Dear colleague,

To first order, with Dirac--Coulomb orbitals, the Breit interaction raises the $1s^2$ level of helium-like titanium by 3.89 eV. I derive this for you, together with the multipole form of the Gaunt term, once by recoupling tensors in position space and once by Fourier analysis of the currents.

\section*{Conventions and statement}

I use Hartree atomic units. Here $\alpha$ is the fine-structure constant, $\boldsymbol\alpha$ the vector of Dirac matrices in the standard representation, $\mathbf n=\mathbf r/r$, $\mathbf D$ the gradient on the unit sphere and $\boldsymbol\ell=-i\,\mathbf n\times\mathbf D$. The frequency-independent Breit operator is the sum of the Gaunt and retardation terms,
\begin{equation}
g^G=-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2}{r_{12}},\qquad
g^R=-\frac12(\boldsymbol\alpha_1\cdot\nabla_1)(\boldsymbol\alpha_2\cdot\nabla_2)\,r_{12},
\label{breit}
\end{equation}
with the gradients acting on $r_{12}$. The normalised orbitals have real radial functions, angular momentum $j=|\kappa|-1/2$ and Condon--Shortley phases:
\begin{equation}
\psi=\frac1r\begin{pmatrix}P\,\Omega_{\kappa m}\\ iQ\,\Omega_{-\kappa m}\end{pmatrix},\quad
\boldsymbol\sigma\cdot\boldsymbol\ell\,\Omega_{\kappa m}=-(\kappa+1)\Omega_{\kappa m},\quad
\boldsymbol\sigma\cdot\mathbf n\,\Omega_{\kappa m}=-\Omega_{-\kappa m}.
\label{spinor}
\end{equation}
With the currents $\mathbf J_{ac}=\psi_a^\dagger\boldsymbol\alpha\psi_c$, and after integration by parts in $g^R$,
\begin{equation}
\begin{aligned}
\langle ab|g^G|cd\rangle&=-\iint\frac{\mathbf J_{ac}(1)\cdot\mathbf J_{db}(2)^*}{r_{12}}\,d^3r_1d^3r_2,\\
\langle ab|g^R|cd\rangle&=-\frac12\iint r_{12}\,\nabla\cdot\mathbf J_{ac}(1)\;\nabla\cdot\mathbf J_{db}(2)^*\,d^3r_1d^3r_2.
\end{aligned}
\label{currents}
\end{equation}
Let $U_k=r_<^k/r_>^{k+1}$ and $C^L_M=\sqrt{4\pi/(2L+1)}\,Y_{LM}$. For the pair $ac$ define
\begin{equation}
\begin{aligned}
&W=P_aQ_c+Q_aP_c,\qquad V=P_aQ_c-Q_aP_c,\qquad \kappa_\pm=\kappa_a\pm\kappa_c,\\
&A_{LM}=\langle\kappa_am_a|C^L_M|\kappa_cm_c\rangle,\qquad B_{LM}=\langle-\kappa_am_a|C^L_M|\kappa_cm_c\rangle.
\end{aligned}
\end{equation}
Reversing both $\kappa$ signs leaves $A$ and $B$ unchanged, because $\boldsymbol\sigma\cdot\mathbf n$ commutes with $C^L_M$ and squares to one. Reduced elements are normalised so that $\sum_{m_am_cM}|B_{LM}|^2=|\langle-\kappa_a\|C^L\|\kappa_c\rangle|^2$.

The multipole form to be proved is
\begin{equation}
\langle ab|g^G|cd\rangle=-\sum_{kLM}\iint U_k\,t^{k,L}_{ac,M}(r_1)\,t^{k,L}_{db,M}(r_2)^*\,dr_1dr_2,
\label{multipole}
\end{equation}
where
\begin{equation}
\begin{aligned}
t^{L,L}_{ac,M}&=-i\,\frac{\kappa_+W}{\sqrt{L(L+1)}}\,B_{LM},\\
t^{L-1,L}_{ac,M}&=i\,\frac{\kappa_-W-LV}{\sqrt{L(2L-1)}}\,A_{LM},\\
t^{L+1,L}_{ac,M}&=i\,\frac{\kappa_-W+(L+1)V}{\sqrt{(L+1)(2L+3)}}\,A_{LM}.
\end{aligned}
\label{amplitudes}
\end{equation}
The first two amplitudes are absent for $L=0$. I shall also show that direct terms with a closed subshell vanish, and that the Breit energy within such a subshell is
\begin{equation}
E=8\kappa^2\sum_{L\ \mathrm{odd}}\frac{|\langle-\kappa\|C^L\|\kappa\rangle|^2}{L(L+1)}\,I_L,\qquad
I_L=\iint U_L\,(PQ)(r_1)\,(PQ)(r_2)\,dr_1dr_2.
\label{shell}
\end{equation}
For $1s^2$ I use the Dirac--Coulomb orbital, with $\kappa=-1$, $\gamma=\sqrt{1-Z^2\alpha^2}$, $P\propto r^\gamma e^{-Zr}$ and $Q=-Z\alpha P/(1+\gamma)$. Normalisation gives
\begin{equation}
PQ=-\frac{Z\alpha}{2}\,\frac{(2Z)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,r^{2\gamma}e^{-2Zr}.
\label{pq}
\end{equation}

\section*{First route: tensor recoupling}

Laplace's expansion is $1/r_{12}=\sum_{k\nu}U_kC^k_\nu(1)C^k_\nu(2)^*$, and in spherical components $\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2=\sum_\mu\alpha_\mu(1)\alpha_\mu(2)^\dagger$. Couple the two factors of each electron into
\begin{equation}
T^{k,L}_M=[C^k\boldsymbol\alpha]^L_M=\sum_{\nu\mu}\langle k\nu,1\mu|LM\rangle\,C^k_\nu\alpha_\mu.
\end{equation}
The triangle rule allows $L=k,k\pm1$ for $k\ge1$, and $L=1$ for $k=0$. Unitarity of the Clebsch--Gordan coefficients gives
\begin{equation}
g^G=-\sum_{kLM}U_k\,T^{k,L}_M(1)\,T^{k,L}_M(2)^\dagger.
\end{equation}
This is \eqref{multipole} with $t=r^2\int\psi_a^\dagger T\psi_c\,d\Omega$, so it remains to evaluate $t$. Write $T^{k,L}_M=\boldsymbol\alpha\cdot\mathbf X^{k,L}$ and $C=C^L_M$. The gradient formulas for vector spherical harmonics read
\begin{equation}
\mathbf X^{L,L}=\frac{\boldsymbol\ell C}{\sqrt{L(L+1)}},\quad
\mathbf X^{L-1,L}=\frac{\mathbf DC+L\mathbf nC}{\sqrt{L(2L-1)}},\quad
\mathbf X^{L+1,L}=\frac{\mathbf DC-(L+1)\mathbf nC}{\sqrt{(L+1)(2L+3)}}.
\label{vectors}
\end{equation}
Since $\boldsymbol\alpha$ connects large with small components,
\begin{equation}
t=i\left[P_aQ_c\langle\kappa_a|\boldsymbol\sigma\cdot\mathbf X|-\kappa_c\rangle-Q_aP_c\langle-\kappa_a|\boldsymbol\sigma\cdot\mathbf X|\kappa_c\rangle\right],
\label{blocks}
\end{equation}
with the projections suppressed. The product rule and the Pauli algebra give
\begin{equation}
\boldsymbol\sigma\cdot(\boldsymbol\ell C)=[\boldsymbol\sigma\cdot\boldsymbol\ell,C],\qquad
\boldsymbol\sigma\cdot(\mathbf DC)=-(\boldsymbol\sigma\cdot\mathbf n)[\boldsymbol\sigma\cdot\boldsymbol\ell,C],
\end{equation}
and by \eqref{spinor} the commutator has the elements $(\kappa'-\kappa)\langle\kappa|C|\kappa'\rangle$. Putting $\boldsymbol\ell C$, $\mathbf DC$ and $\mathbf nC$ for $\mathbf X$ in \eqref{blocks} therefore yields $-i\kappa_+WB_{LM}$, $i\kappa_-WA_{LM}$ and $-iVA_{LM}$, respectively. The combinations \eqref{vectors} then give \eqref{amplitudes}. In particular, the $L=k$ part carries the reduced factor $(\kappa_a+\kappa_c)\langle-\kappa_a\|C^L\|\kappa_c\rangle/\sqrt{L(L+1)}$.

A direct term with a closed subshell contains $\sum_m t_{aa}$. By the Wigner--Eckart theorem this trace vanishes for $L>0$. For $L=0$ it is proportional to $V$, which is zero for equal radial functions. The vector harmonics are complete, so the summed current is zero, and both direct terms in \eqref{currents} vanish.

Between any two states of one subshell $V=\kappa_-=0$, which leaves the $k=L$ amplitudes. Their currents are radial functions times $\boldsymbol\ell Y_{LM}$ and have no divergence, so $g^R$ contributes nothing. The energy is thus the Gaunt exchange sum
\begin{equation}
E=-\frac12\sum_{mm'}\langle mm'|g^G|m'm\rangle.
\label{exchange}
\end{equation}
Insert $\kappa_+=2\kappa$ and $W=2PQ$. Since $\Omega_{\kappa m}$ and $\Omega_{-\kappa m}$ have opposite parity, $L$ is odd, and \eqref{shell} follows.

For $1s^2$ the triangle rule leaves $L=1$. From \eqref{spinor}, $B_{1M}=-(\sigma_M)_{mm'}/3$, so the squared reduced element is $2/3$ and $E=8I_1/3$. To find $I_1$, take twice the region $r_1<r_2$ and substitute $2Zr_1=wx$, $2Zr_2=w(1-x)$ in \eqref{pq}. The $w$ integral is $\Gamma(4\gamma+1)$, whence
\begin{equation}
E=\frac83\,\alpha^2Z^3\,\frac{\Gamma(4\gamma+1)}{\Gamma(2\gamma+1)^2}\int_0^{1/2}x^{2\gamma+1}(1-x)^{2\gamma-2}\,dx.
\label{position}
\end{equation}
As $Z\alpha\to0$, $\gamma\to1$, the ratio of gamma functions tends to $6$ and the integral to $1/64$. Hence $E$ tends to $\alpha^2Z^3/4$.

\section*{Second route: currents in momentum space}

Let $\tilde{\mathbf J}(\mathbf q)=\int e^{-i\mathbf q\cdot\mathbf r}\mathbf J\,d^3r$. The transforms of $1/r$ and $r$ are $4\pi/q^2$ and $-8\pi/q^4$, so \eqref{currents} becomes
\begin{equation}
\begin{aligned}
\langle ab|g^G|cd\rangle&=-\frac1{2\pi^2}\int\tilde{\mathbf J}_{ac}\cdot\tilde{\mathbf J}_{db}^{\,*}\,dq\,d\Omega_q,\\
\langle ab|g^R|cd\rangle&=\frac1{2\pi^2}\int(\hat{\mathbf q}\cdot\tilde{\mathbf J}_{ac})(\hat{\mathbf q}\cdot\tilde{\mathbf J}_{db})^*\,dq\,d\Omega_q.
\end{aligned}
\label{fourier}
\end{equation}
The retardation term thus removes the longitudinal part of the Gaunt term.

I now construct the current point by point. Define $\rho=\Omega_{\kappa_a}^\dagger\Omega_{\kappa_c}$, $\eta=\Omega_{\kappa_a}^\dagger\Omega_{-\kappa_c}$ and $\mathbf s=\Omega_{\kappa_a}^\dagger\boldsymbol\sigma\Omega_{\kappa_c}$. The identity $\boldsymbol\sigma(\boldsymbol\sigma\cdot\mathbf n)=\mathbf n+i\,\mathbf n\times\boldsymbol\sigma$ gives
\begin{equation}
r^2\mathbf J_{ac}=-iV\rho\,\mathbf n+W\mathbf u,\qquad
\mathbf u=\mathbf n\times\mathbf s=i\,\Omega_{\kappa_a}^\dagger\boldsymbol\sigma\Omega_{-\kappa_c}+i\rho\,\mathbf n.
\label{field}
\end{equation}
Differentiation with \eqref{spinor} yields $\boldsymbol\ell\cdot(\Omega_\kappa^\dagger\boldsymbol\sigma\Omega_{\kappa'})=(\kappa-\kappa')\Omega_\kappa^\dagger\Omega_{\kappa'}$. Because $\mathbf D\cdot(\mathbf n\times\mathbf s)=-i\boldsymbol\ell\cdot\mathbf s$ and $\boldsymbol\ell\cdot(\rho\mathbf n)=0$, we obtain
\begin{equation}
\mathbf D\cdot\mathbf u=-i\kappa_-\rho,\qquad \boldsymbol\ell\cdot\mathbf u=i\kappa_+\eta.
\end{equation}
These are the surface divergence and, up to a factor $-i$, the surface curl of $\mathbf u$. By Helmholtz's theorem they determine a tangent field on the sphere. Let $\rho_L$ and $\eta_L$ be the spherical-harmonic parts of degree $L$. With $\mathbf D^2=-\boldsymbol\ell^2$ the solution is
\begin{equation}
\mathbf u=i\sum_{L\ge1}\frac{\kappa_-\mathbf D\rho_L+\kappa_+\boldsymbol\ell\eta_L}{L(L+1)}.
\end{equation}
Insert this in \eqref{field} and regroup:
\begin{equation}
\begin{aligned}
r^2\mathbf J_{ac}=i\sum_L\Big\{&\frac{\kappa_-W-LV}{L(2L+1)}\,(\mathbf D+L\mathbf n)\rho_L+\frac{\kappa_+W}{L(L+1)}\,\boldsymbol\ell\eta_L\\
&+\frac{\kappa_-W+(L+1)V}{(L+1)(2L+1)}\,[\mathbf D-(L+1)\mathbf n]\rho_L\Big\}.
\end{aligned}
\label{three}
\end{equation}
For $L=0$ the first two terms are omitted, and $\kappa_-\rho_0=0$ by orthogonality of the spinors.

The three fields are the angular parts of $\nabla(r^L\rho_L)$, $\boldsymbol\ell(r^L\eta_L)$ and $\nabla(r^{-L-1}\rho_L)$. These solve Laplace's equation, so their Cartesian components are spherical harmonics of degree $k=L-1$, $L$ and $L+1$. Integration by parts on the sphere shows that the fields are mutually orthogonal. It also shows that their scalar products between the pairs $ac$ and $db$ are $L(2L+1)$, $L(L+1)$ and $(L+1)(2L+1)$ times those of $\rho_L$ or $\eta_L$. By Parseval's theorem the latter are $(2L+1)/4\pi$ times $\sum_MA^{ac}_{LM}A^{db*}_{LM}$ or $\sum_MB^{ac}_{LM}B^{db*}_{LM}$.

The plane-wave expansion turns a field of degree $k$ into the same function of $\hat{\mathbf q}$, multiplied by $4\pi(-i)^kj_k(qr)$, where $j_k$ is a spherical Bessel function. The Weber--Schafheitlin integral
\begin{equation}
\int_0^\infty j_k(qr_1)\,j_k(qr_2)\,dq=\frac{\pi\,U_k}{2(2k+1)}
\end{equation}
then gives each field the kernel $-4\pi U_k/(2k+1)$ in the Gaunt part of \eqref{fourier}. Multiplying kernel, scalar product and the squared denominator factors of \eqref{three}, you find $-U_k$ times the weights
\begin{equation}
\frac1{L(2L-1)},\qquad\frac1{L(L+1)},\qquad\frac1{(L+1)(2L+3)}.
\end{equation}
This reproduces \eqref{multipole} with \eqref{amplitudes}.

The summed current of a closed subshell is invariant under rotations and is therefore radial. Its radial part in \eqref{field} is proportional to $V=0$, so the current and the direct terms vanish. Within the subshell \eqref{three} reduces to the fields $\boldsymbol\ell\eta_L$, with $L$ odd because $\eta$ has odd parity. Their transforms are perpendicular to $\mathbf q$, so the retardation term is zero. The exchange sum \eqref{exchange}, with weight $1/[L(L+1)]$ and $\kappa_+W=4\kappa PQ$, gives \eqref{shell} again.

For $1s^2$ the energy also follows without the multipole sum. As an operator on the two spin states, \eqref{field} reads $\mathbf J=PQ\,\mathbf n\times\boldsymbol\sigma/(2\pi r^2)$, so
\begin{equation}
\tilde{\mathbf J}=-2iF(q)\,\hat{\mathbf q}\times\boldsymbol\sigma,\qquad F(q)=\int_0^\infty PQ\,j_1(qr)\,dr.
\end{equation}
The closed shell is the singlet, on which
\begin{equation}
(\hat{\mathbf q}\times\boldsymbol\sigma_1)\cdot(\hat{\mathbf q}\times\boldsymbol\sigma_2)=\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2-(\hat{\mathbf q}\cdot\boldsymbol\sigma_1)(\hat{\mathbf q}\cdot\boldsymbol\sigma_2)=-3+1=-2.
\end{equation}
Equation \eqref{fourier} therefore gives $E=(16/\pi)\int_0^\infty F^2\,dq$, which is positive. Put $q=2Z\tan\theta$ and $j_1(z)=\sin z/z^2-\cos z/z$. For $\gamma>1/2$, Euler's gamma integral applied to \eqref{pq} yields $F=-Z\alpha f/2$, with
\begin{equation}
f(\theta)=\frac1{2\gamma}\left[\frac{\sin[(2\gamma-1)\theta]\,\cos^{2\gamma-1}\theta}{(2\gamma-1)\tan^2\theta}-\frac{\cos(2\gamma\theta)\,\cos^{2\gamma}\theta}{\tan\theta}\right].
\end{equation}
Consequently
\begin{equation}
E=\frac8\pi\,\alpha^2Z^3\int_0^{\pi/2}\frac{f(\theta)^2}{\cos^2\theta}\,d\theta.
\label{momentum}
\end{equation}
At $\gamma=1$, $f=\sin\theta\cos^3\theta$ and the integral is $\pi/32$, so the limit is again $\alpha^2Z^3/4$.

\section*{Your titanium ion}

For $Z=22$ we have $Z\alpha=0.1605$ and $\gamma=0.98703$. The limiting formula gives 3.857 eV. Equation \eqref{position} gives 0.1429 hartree, or 3.887 eV, and \eqref{momentum} gives 3.887 eV. The Dirac value exceeds the limiting one by 0.77 per cent. The hydrogen-like ion has no electron pair, so this term lowers the ionisation energy of $\mathrm{Ti}^{20+}$ by 3.89 eV.

The curves of the two routes coincide over the whole range of the figure, where I plot the $1s^2$ energies \eqref{position} and \eqref{momentum}, divided by $\alpha^2Z^3/4$, against $Z$ for unscreened orbitals of a point nucleus. The ratio starts at one and rises ever more steeply, so the limiting formula serves well for your ion at $Z=22$ but increasingly underestimates the energy of heavier ions.

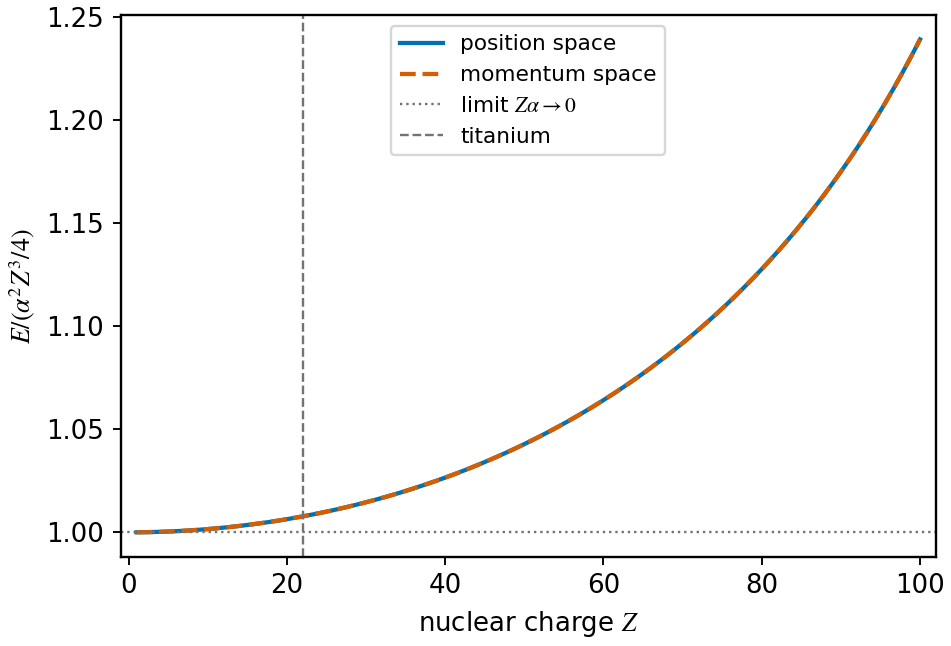

\section*{What each route assumes}

Both routes take the operator \eqref{breit} to first order, with central-field orbitals \eqref{spinor}. A closed subshell is one determinant whose orbitals share $P$ and $Q$. The orbitals decay exponentially and the products $P_aQ_c$ vanish at the origin, which removes the boundary terms in \eqref{currents}. Neither route uses a radial equation to reach \eqref{multipole} and \eqref{shell}, so these hold for any such radial functions. The titanium value further assumes unscreened orbitals of a fixed point nucleus with $Z\alpha<1$.

The first route integrates Laplace's expansion term by term. It relies on Clebsch--Gordan unitarity, the gradient formulas and completeness of the vector harmonics, and the Wigner--Eckart theorem.

The second route assumes that the currents have Fourier transforms and that the radial and momentum integrations may be interchanged. It relies on Helmholtz's theorem on the sphere, the plane-wave expansion and rotational invariance. Its formula for $f$ was obtained for $\gamma>1/2$, which titanium satisfies.

The routes share \eqref{breit}, \eqref{spinor} and \eqref{pq}. Their agreement therefore checks the angular algebra and the radial integration, while those three equations remain premises of the number you receive.